\section*{Direction rule for valley shifts under uniaxial stress}

A uniaxial stress $X$ along the unit vector $\mathbf n$ moves the two $\Delta$ valleys on cubic axis $i$, measured from the mean of all six valleys, by
\begin{equation}\label{eq:rule}
\delta E_i-\overline{\delta E}=\Xi_u\,(S_{11}-S_{12})\,X\left(n_i^2-\tfrac13\right).
\end{equation}
Problems 1 to 4 derive this rule, Problems 5 and 6 read off what it says about channel directions, and Problem 7 applies it to a silicon fin along $[110]$ under tension.

\subsection*{Conventions}
\begin{itemize}
\item The axes $x,y,z$ are the cubic axes $[100],[010],[001]$. The index $i$ stands for one of them, and $n_i$ is the component of $\mathbf n$ on it.
\item The stress is homogeneous. Tension has $X>0$, compression has $X<0$.
\item $\varepsilon_{ij}$ is the tensor strain, so $\varepsilon_{xy}$ is half the engineering shear $\gamma_{xy}$.
\item $S_{11},S_{12},S_{44}$ are the compliances and $C_{11},C_{12},C_{44}$ the stiffnesses of a cubic crystal in Voigt notation.
\item Energies are electron energies. A positive shift moves a valley up.
\item Elasticity is linear, and valley energies are taken to first order in strain.
\end{itemize}

\subsection*{Problem 1: from stress to strain}
A bar with its axis along $\mathbf n$ carries the force per area $X$ on its end faces. Its side faces are free of traction. Find the stress tensor and the strain tensor in the cubic axes.

\textbf{Solution.} The traction on a plane with unit normal $\mathbf m$ is $t_i=\sum_j\sigma_{ij}m_j$, which is linear in $\mathbf m$. For $\mathbf m=\mathbf n$ it equals $X\mathbf n$, and for every $\mathbf m$ perpendicular to $\mathbf n$ it is zero. A general $\mathbf m$ is the sum of a part $(\mathbf m\cdot\mathbf n)\mathbf n$ and a perpendicular part, so $\mathbf t=X(\mathbf m\cdot\mathbf n)\mathbf n$. This means
\begin{equation}\label{eq:stress}
\sigma_{ij}=X\,n_in_j .
\end{equation}
Hooke's law for a cubic crystal reads
\begin{equation}\label{eq:hooke}
\varepsilon_{xx}=S_{11}\sigma_{xx}+S_{12}(\sigma_{yy}+\sigma_{zz}),\qquad
\varepsilon_{xy}=\tfrac12S_{44}\sigma_{xy},
\end{equation}
and the other components follow by exchanging axes. Because $\mathbf n$ is a unit vector, $\sigma_{yy}+\sigma_{zz}=X(1-n_x^2)$. The same step works for each axis and gives
\begin{equation}\label{eq:strain}
\varepsilon_{ii}=(S_{11}-S_{12})X\,n_i^2+S_{12}X,\qquad
\varepsilon_{ij}=\tfrac12S_{44}X\,n_in_j\quad(i\neq j).
\end{equation}
There is no sum over $i$ in $\varepsilon_{ii}$ here. Adding the three normal strains gives the dilation
\begin{equation}\label{eq:trace}
\mathrm{Tr}\,\varepsilon=(S_{11}+2S_{12})X ,
\end{equation}
which does not depend on the direction of the stress. The direction enters the normal strains through $n_i^2$, with the prefactor $S_{11}-S_{12}$.

\subsection*{Problem 2: the compliances from the stiffnesses}
Elastic data are given as stiffnesses. Express $S_{11}-S_{12}$, and then $S_{11}$ and $S_{12}$ separately, through $C_{11}$ and $C_{12}$. Evaluate the difference for silicon.

\textbf{Solution.} Hooke's law in stiffness form is
\begin{equation}
\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz}),
\end{equation}
and likewise for $y$ and $z$. Subtract the equation for $y$ from that for $x$:
\begin{equation}
\sigma_{xx}-\sigma_{yy}=(C_{11}-C_{12})(\varepsilon_{xx}-\varepsilon_{yy}).
\end{equation}
The same subtraction in (\ref{eq:hooke}) gives $\varepsilon_{xx}-\varepsilon_{yy}=(S_{11}-S_{12})(\sigma_{xx}-\sigma_{yy})$. The two factors are therefore reciprocal:
\begin{equation}\label{eq:sdiff}
S_{11}-S_{12}=\frac{1}{C_{11}-C_{12}} .
\end{equation}
Adding all three equations instead of subtracting two gives, in the same way,
\begin{equation}
S_{11}+2S_{12}=\frac{1}{C_{11}+2C_{12}} .
\end{equation}
Solving these two relations for the single compliances yields
\begin{equation}\label{eq:s12}
S_{12}=\frac13\left(\frac{1}{C_{11}+2C_{12}}-\frac{1}{C_{11}-C_{12}}\right),\qquad
S_{11}=S_{12}+\frac{1}{C_{11}-C_{12}} .
\end{equation}
The shear equations are not coupled to the others, so $S_{44}=1/C_{44}$.

For silicon, the compiled values of Oses (2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. Equation (\ref{eq:sdiff}) then gives $S_{11}-S_{12}=$ 0.00983 GPa$^{-1}$. The difference is positive because $C_{11}>C_{12}$.

\subsection*{Problem 3: which strains can move a valley}
Take a crystal of diamond structure with one conduction-band minimum on each half of each cubic axis. Each minimum is nondegenerate apart from spin, and its energy is a differentiable function of the strain. Find the most general first-order shift of the valley on the $z$ axis, and then of the valleys on all axes.

\textbf{Solution.} Write the shift as a general linear function of the six strain components:
\begin{equation}\label{eq:general}
\delta E_z=a_1\varepsilon_{xx}+a_2\varepsilon_{yy}+a_3\varepsilon_{zz}
+b_1\varepsilon_{yz}+b_2\varepsilon_{xz}+b_3\varepsilon_{xy}.
\end{equation}
Let $O$ be an operation of the cubic point group that maps the $z$ valley onto itself. Applying $O$ to the strained crystal changes the strain to $O\varepsilon O^{T}$ and leaves the energy of this valley unchanged. Some operations of the diamond structure also contain a translation, which does not alter band energies. So $\delta E_z$ must have the same value for $\varepsilon$ and for $O\varepsilon O^{T}$. Three mirrors fix the form:
\begin{itemize}
\item $x\to-x$ reverses $\varepsilon_{xy}$ and $\varepsilon_{xz}$, hence $b_3=b_2=0$.
\item $y\to-y$ reverses $\varepsilon_{xy}$ and $\varepsilon_{yz}$, hence $b_1=0$ as well.
\item $x\leftrightarrow y$ exchanges $\varepsilon_{xx}$ and $\varepsilon_{yy}$, hence $a_1=a_2$.
\end{itemize}
Two constants remain. Name them through $\Xi_d=a_1$ and $\Xi_u=a_3-a_1$. Then $\delta E_z=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\varepsilon_{zz}$. A threefold rotation about $[111]$ carries the $z$ valley to the $x$ and $y$ valleys, so the same two constants serve for every axis:
\begin{equation}\label{eq:hv}
\delta E_i=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\,\varepsilon_{ii}.
\end{equation}
Inversion maps the valley at $+\mathbf k$ to the one at $-\mathbf k$ and leaves the strain unchanged. The two valleys on one axis therefore shift together. In first order a shear strain $\varepsilon_{xy}$ in the cubic axes moves none of the six valleys.

\subsection*{Problem 4: the direction rule}
Combine the results of Problems 1 and 3, and remove the part of the shift that all valleys share.

\textbf{Solution.} Each axis carries two valleys, so the six-valley mean is the mean over the three axes:
\begin{equation}
\overline{\delta E}=\frac{2\,\delta E_x+2\,\delta E_y+2\,\delta E_z}{6}
=\left(\Xi_d+\tfrac13\Xi_u\right)\mathrm{Tr}\,\varepsilon .
\end{equation}
Subtract this from (\ref{eq:hv}). The constant $\Xi_d$ cancels:
\begin{equation}\label{eq:dev}
\delta E_i-\overline{\delta E}=\Xi_u\left(\varepsilon_{ii}-\tfrac13\mathrm{Tr}\,\varepsilon\right).
\end{equation}
Now insert (\ref{eq:strain}) and (\ref{eq:trace}). The bracket becomes
\begin{equation}
(S_{11}-S_{12})Xn_i^2+S_{12}X-\tfrac13(S_{11}+2S_{12})X
=(S_{11}-S_{12})X\left(n_i^2-\tfrac13\right),
\end{equation}
and this is the rule (\ref{eq:rule}). With the abbreviation
\begin{equation}\label{eq:A}
A=\Xi_u(S_{11}-S_{12})X=\frac{\Xi_uX}{C_{11}-C_{12}}
\end{equation}
it reads $\delta E_i-\overline{\delta E}=A\,(n_i^2-\tfrac13)$. The energy $A$ holds the material and the load, and the bracket holds the direction. The difference between two axes is
\begin{equation}\label{eq:pair}
\delta E_i-\delta E_j=A\,(n_i^2-n_j^2).
\end{equation}

\subsection*{Problem 5: stress along $[100]$, $[110]$ and $[111]$}
Define the splitting $W$ as the highest valley energy minus the lowest. Compare the three directions. Then find all directions with the largest splitting and all directions with none.

\textbf{Solution.} The squared components are $(1,0,0)$ for $[100]$, $(\tfrac12,\tfrac12,0)$ for $[110]$ and $(\tfrac13,\tfrac13,\tfrac13)$ for $[111]$. The rule gives these shifts from the mean, in units of $A$:

\begin{center}
\begin{tabular}{lcccc}
Stress along & $x$ valleys & $y$ valleys & $z$ valleys & $W/|A|$\\
\hline
$[100]$ & $+2/3$ & $-1/3$ & $-1/3$ & $1$\\
$[110]$ & $+1/6$ & $+1/6$ & $-1/3$ & $1/2$\\
$[111]$ & $0$ & $0$ & $0$ & $0$
\end{tabular}
\end{center}

At equal stress, the splitting for $[110]$ is half that for $[100]$, and for $[111]$ it vanishes. The grouping of the valleys differs too. For $A>0$, stress along $[100]$ raises two valleys and lowers four, while stress along $[110]$ raises four and lowers two.

For a general direction, (\ref{eq:pair}) gives
\begin{equation}
W=|A|\left(\max_i n_i^2-\min_i n_i^2\right).
\end{equation}
Every $n_i^2$ lies between 0 and 1, so $W\le|A|$. Equality needs one component with $n_i^2=1$, which makes $\mathbf n$ a cubic axis. For $A\neq0$, $W=0$ needs three equal squares. Their sum is 1, so each is $\tfrac13$, and $\mathbf n$ is one of the $\langle111\rangle$ directions.

Symmetry confirms the last row of the table. A threefold rotation about $[111]$ leaves a stress along $[111]$ unchanged and permutes the three cubic axes, so their valleys must stay level.

\subsection*{Problem 6: turning the channel in the $(001)$ plane}
A channel lies in the $(001)$ plane at the angle $\theta$ from $[100]$, with the stress along the channel. Follow the three valley pairs from $\theta=0$ to $\theta=\pi/4$. Then find the effect of a small rotation $\delta$ away from $[110]$.

\textbf{Solution.} Here $\mathbf n=(\cos\theta,\sin\theta,0)$, and the rule gives
\begin{equation}\label{eq:zfix}
\delta E_z-\overline{\delta E}=-\tfrac13A,
\end{equation}
\begin{equation}\label{eq:xy}
\delta E_x-\delta E_y=A(\cos^2\theta-\sin^2\theta)=A\cos2\theta .
\end{equation}
The shift of the $z$ valleys from the mean does not depend on $\theta$. Turning the channel redistributes energy between the $x$ and the $y$ valleys, whose average stays at $+A/6$.

The $y$ valleys lie above the $z$ valleys by $A\sin^2\theta$. For $A>0$ this separation grows from zero at $[100]$ to $A/2$ at $[110]$. Meanwhile the $x$ valleys come down from $A$ to $A/2$ above the $z$ valleys. At $[110]$ the $x$ and $y$ valleys meet.

The shift of each valley pair from the six-valley mean, in units of $A$, is plotted against the channel angle $\theta$ from $[100]$ to $[010]$, with the size of the stress held fixed. The $x$ and $y$ curves cross at $[110]$ with opposite slopes, so a small turn to either side separates them, while the $z$ curve stays flat.

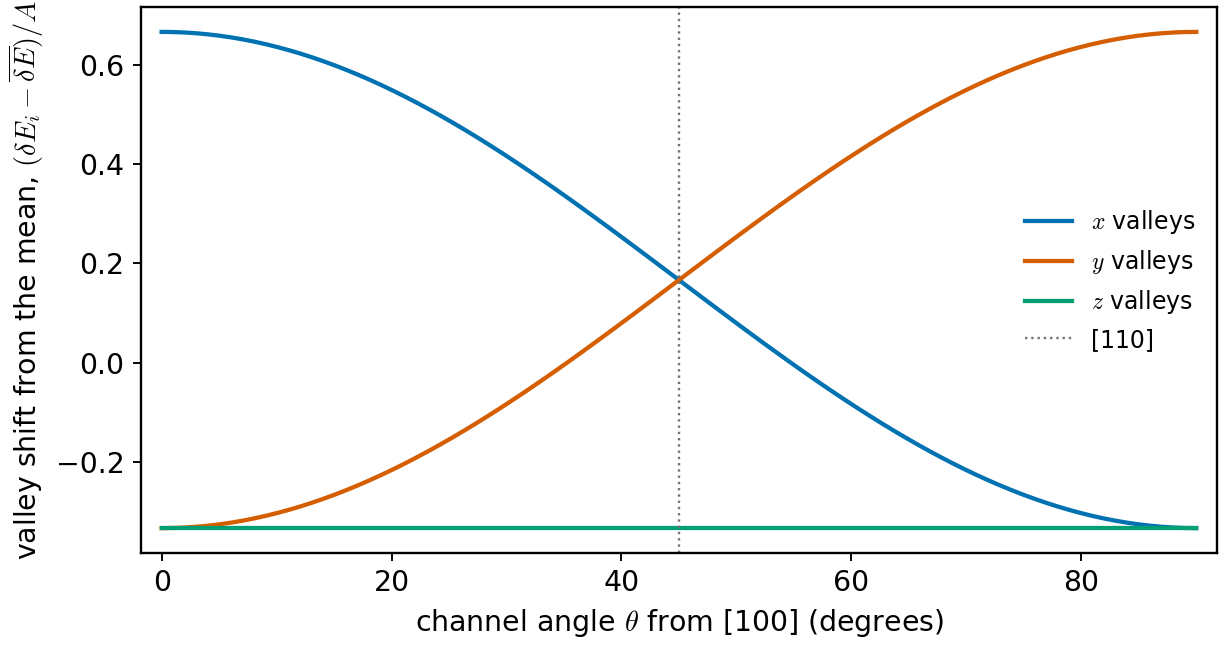

For a channel turned from $[110]$ towards $[100]$ by $\delta$, set $\theta=\pi/4-\delta$. Then
\begin{equation}\label{eq:mis}
\delta E_x-\delta E_y=A\sin2\delta,\qquad
\delta E_y-\delta E_z=\tfrac12A\,(1-\sin2\delta).
\end{equation}
A rotation error splits the four upper valleys in first order of $\delta$.

\subsection*{Problem 7: a silicon fin along $[110]$ under tension}
A silicon fin channel runs along $[110]$ and carries a homogeneous tension of 1 GPa along its length. Its side faces $(1\bar10)$ and its top face $(001)$ are free of traction. Find the strains, the valley shifts caused by the stress, and the share of electrons in the $z$ valleys at 300 K. Then turn the fin by 2$^\circ$ towards $[100]$ and find the new valley order. Use the assumed model value $\Xi_u=$ 9 eV. Confinement energies are left out.

\textbf{Solution.}

\emph{Strains.} With $\mathbf n=(1,1,0)/\sqrt2$, (\ref{eq:strain}) becomes
\begin{equation}\label{eq:finstrain}
\varepsilon_{xx}=\varepsilon_{yy}=\tfrac12(S_{11}+S_{12})X,\qquad
\varepsilon_{zz}=S_{12}X,\qquad
\varepsilon_{xy}=\frac{X}{4C_{44}} .
\end{equation}
The compliances follow from (\ref{eq:s12}) with the stiffnesses of Problem 2. The third stiffness is $C_{44}=$ 79.51 GPa from the same compilation. The fin stretches along $x$ and $y$ by 0.277\% each and contracts along $z$ by 0.214\%. The shear strain $\varepsilon_{xy}$ is 0.314\%.

The elongation along the channel is $\sum_{ij}n_i\varepsilon_{ij}n_j=\varepsilon_{xx}+\varepsilon_{xy}$, which comes to 0.592\%. Of this elongation, 53.1\% is shear in the cubic axes. By Problem 3 that part does not enter the first-order valley shifts. The splitting therefore has to be computed from $\varepsilon_{xx}-\varepsilon_{zz}$, and not from the channel elongation.

\emph{Valley shifts.} Equation (\ref{eq:A}) gives $A=$ 88.5 meV, which would be the full splitting for the same tension along $[100]$. For the fin along $[110]$:
\begin{itemize}
\item the two $z$ valleys fall by $A/3=$ 29.5 meV from the mean;
\item the four $x$ and $y$ valleys rise by $A/6=$ 14.7 meV from the mean;
\item the splitting is $W=A/2=$ 44.2 meV.
\end{itemize}
The strains give the same splitting through $\Xi_u(\varepsilon_{xx}-\varepsilon_{zz})$. These energies scale with the assumed $\Xi_u$ and are results of the model.

\emph{Populations.} Let the electrons be nondegenerate and in equilibrium, and let all six valleys keep the same density-of-states mass. Each valley then holds a number of electrons proportional to $\exp(-\delta E_i/k_BT)$. With two lower and four upper valleys, the share in the $z$ valleys is
\begin{equation}\label{eq:share}
f_z=\frac{2}{2+4\exp(-W/k_BT)}=\frac{1}{1+2\exp(-W/k_BT)} .
\end{equation}
Without stress $f_z=\tfrac13$. The thermal energy $k_BT$ is 25.9 meV, smaller than $W$, and the share rises to 73.5\%. Under compression of the same size $A$ changes sign, the $z$ valleys become the upper ones, and the exponent in (\ref{eq:share}) changes sign. The share then drops to 8.28\%.

\emph{Turned fin.} With $\delta=$ 2$^\circ$ and the original tension, (\ref{eq:mis}) places the $x$ valleys 6.17 meV above the $y$ valleys. The $y$ valleys lie 41.2 meV above the $z$ valleys. The $z$ valleys remain lowest, and by (\ref{eq:zfix}) their shift from the mean is the same as before the rotation.